**Where the weight $x$ comes from.** Take a laterally uniform GaN transistor whose barrier, of constant permittivity $\varepsilon$ and free of mobile charge, runs from the gate metal at $x=0$ to the channel at $x=t$. Fluorine adds fixed charge density $-qN_F(x)$, with $q>0$, inside the barrier and changes no other fixed or trapped charge or band offset. Define threshold by a fixed channel electron density, so that fluorine leaves the potential and field at $x=t$ unchanged. The added field along $+x$ obeys $\varepsilon E'=-qN_F$ with $E(t)=0$. Integrating twice and exchanging the order gives

$$\Delta V_{th}=\int_0^t E\,dx=\frac q\varepsilon\int_0^t\!dx\int_x^t\!N_F(y)\,dy=\frac q\varepsilon\int_0^t xN_F(x)\,dx .$$

The shift is positive, towards normally-off operation. A uniform profile gives $qN_Ft^2/(2\varepsilon)$.

**What one shift leaves open.** With sheet density $n=\int_0^tN_F\,dx$ and centroid $\bar x$, the shift is

$$U=\frac{qn\bar x}{\varepsilon}.$$

It fixes the product $n\bar x$, so motion and loss of charge cannot be separated.

**A second lever arm.** Insert a dielectric of thickness $h$ and permittivity $\varepsilon_d$ under the gate, leaving the profile unchanged and the origin at the barrier surface. The added displacement field $\varepsilon E(0)=qn$ crosses it and adds $qnh/\varepsilon_d$. Relative to a fluorine-free device with the same dielectric, the shift is

$$W=\frac{qn}{\varepsilon}(\bar x+a),\qquad a=\frac{\varepsilon h}{\varepsilon_d}.$$

**The data.** Assume a model barrier with $t$ = 20 nm and $\varepsilon/\varepsilon_0$ = 9, and a dielectric with $h$ = 10 nm and $\varepsilon_d/\varepsilon_0$ = 7.5. These rounded readings are made for the exercise. Each has an independent standard error $\sigma$ = 0.03 V, reference subtraction included. How far did annealing move the fluorine sheet, and how much charge remains?

| State | $U$ (V) | $W$ (V) |
|---|---|---|
| 1: before annealing | 1.21 | 3.62 |
| 2: after annealing | 1.33 | 2.77 |

**The inversion.** With $D=W-U$,

$$n=\frac{\varepsilon D}{qa},\qquad \bar x=\frac{aU}{D}.$$

The sheet's width enters neither reading and remains undetermined.

The inversion amounts to finding where two curves cross: $n=\varepsilon U/(q\bar x)$, the sheets allowed by a reading of $U$, and $n=\varepsilon W/[q(\bar x+a)]$, those allowed by $W$, plotted for both states with $\varepsilon/\varepsilon_0$ = 9 and $a$ = 12 nm. The two $U$ curves lie close together, so $U$ alone shows little change on annealing. The $W$ curves lie well apart and move the crossing from $\bar x_1$ = 6.0 nm to $\bar x_2$ = 11.1 nm and to a lower density.

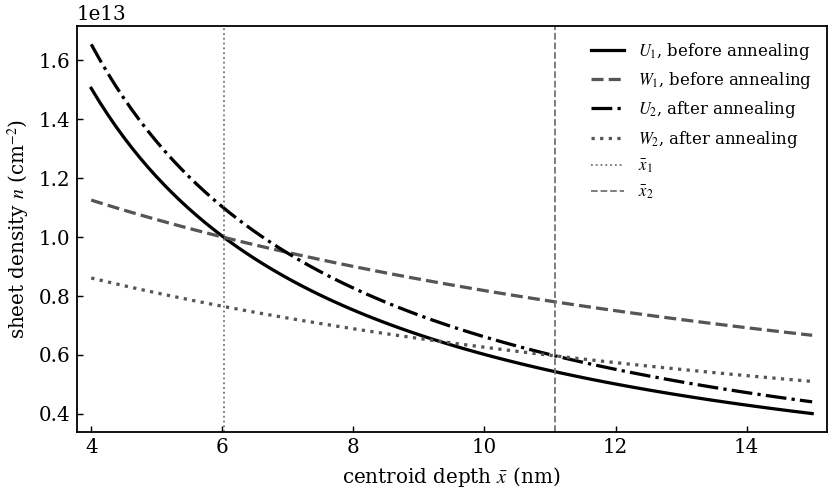

**How errors carry through.** To first order, at fixed model parameters,

$$\frac{\delta n}{n}=\frac{\delta W-\delta U}{D},\qquad \delta\bar x=\frac{a\,(W\,\delta U-U\,\delta W)}{D^2}.$$

Averaging the squares and the product gives the standard errors and the correlation coefficient:

$$\frac{\sigma_n}{n}=\frac{\sqrt2\,\sigma}{D},\qquad \sigma_{\bar x}=\frac{a\sigma\sqrt{U^2+W^2}}{D^2},\qquad \rho=-\frac{U+W}{\sqrt{2(U^2+W^2)}}.$$

Since $\rho<0$, an overestimated density tends to accompany an underestimated depth.

| State | $n$ (cm⁻²) | $\sigma_n/n$ (%) | $\bar x$ (nm) | $\rho$ |
|---|---|---|---|---|
| 1 | 9.99 × 10¹² | 1.8 | 6.02 ± 0.24 | -0.89 |
| 2 | 6.0 × 10¹² | 2.9 | 11.08 ± 0.53 | -0.94 |

**The answer.** The two states have independent errors, which add in quadrature: absolute errors for a difference, relative errors for a ratio. In this model the sheet moved 5.1 ± 0.6 nm towards the channel and kept (60 ± 2) % of its charge. Assuming conserved charge would instead give $\bar x_2=\bar x_1U_2/U_1$, a move of 0.6 nm, less than a fifth of the inferred one.

**What a wrong calibration does.** An error in $a$ rescales both depths by a common factor and, at fixed $\varepsilon$, both densities by its inverse. The ratios $n_2/n_1=D_2/D_1$ and $\bar x_2/\bar x_1=U_2D_1/(U_1D_2)$ are unaffected.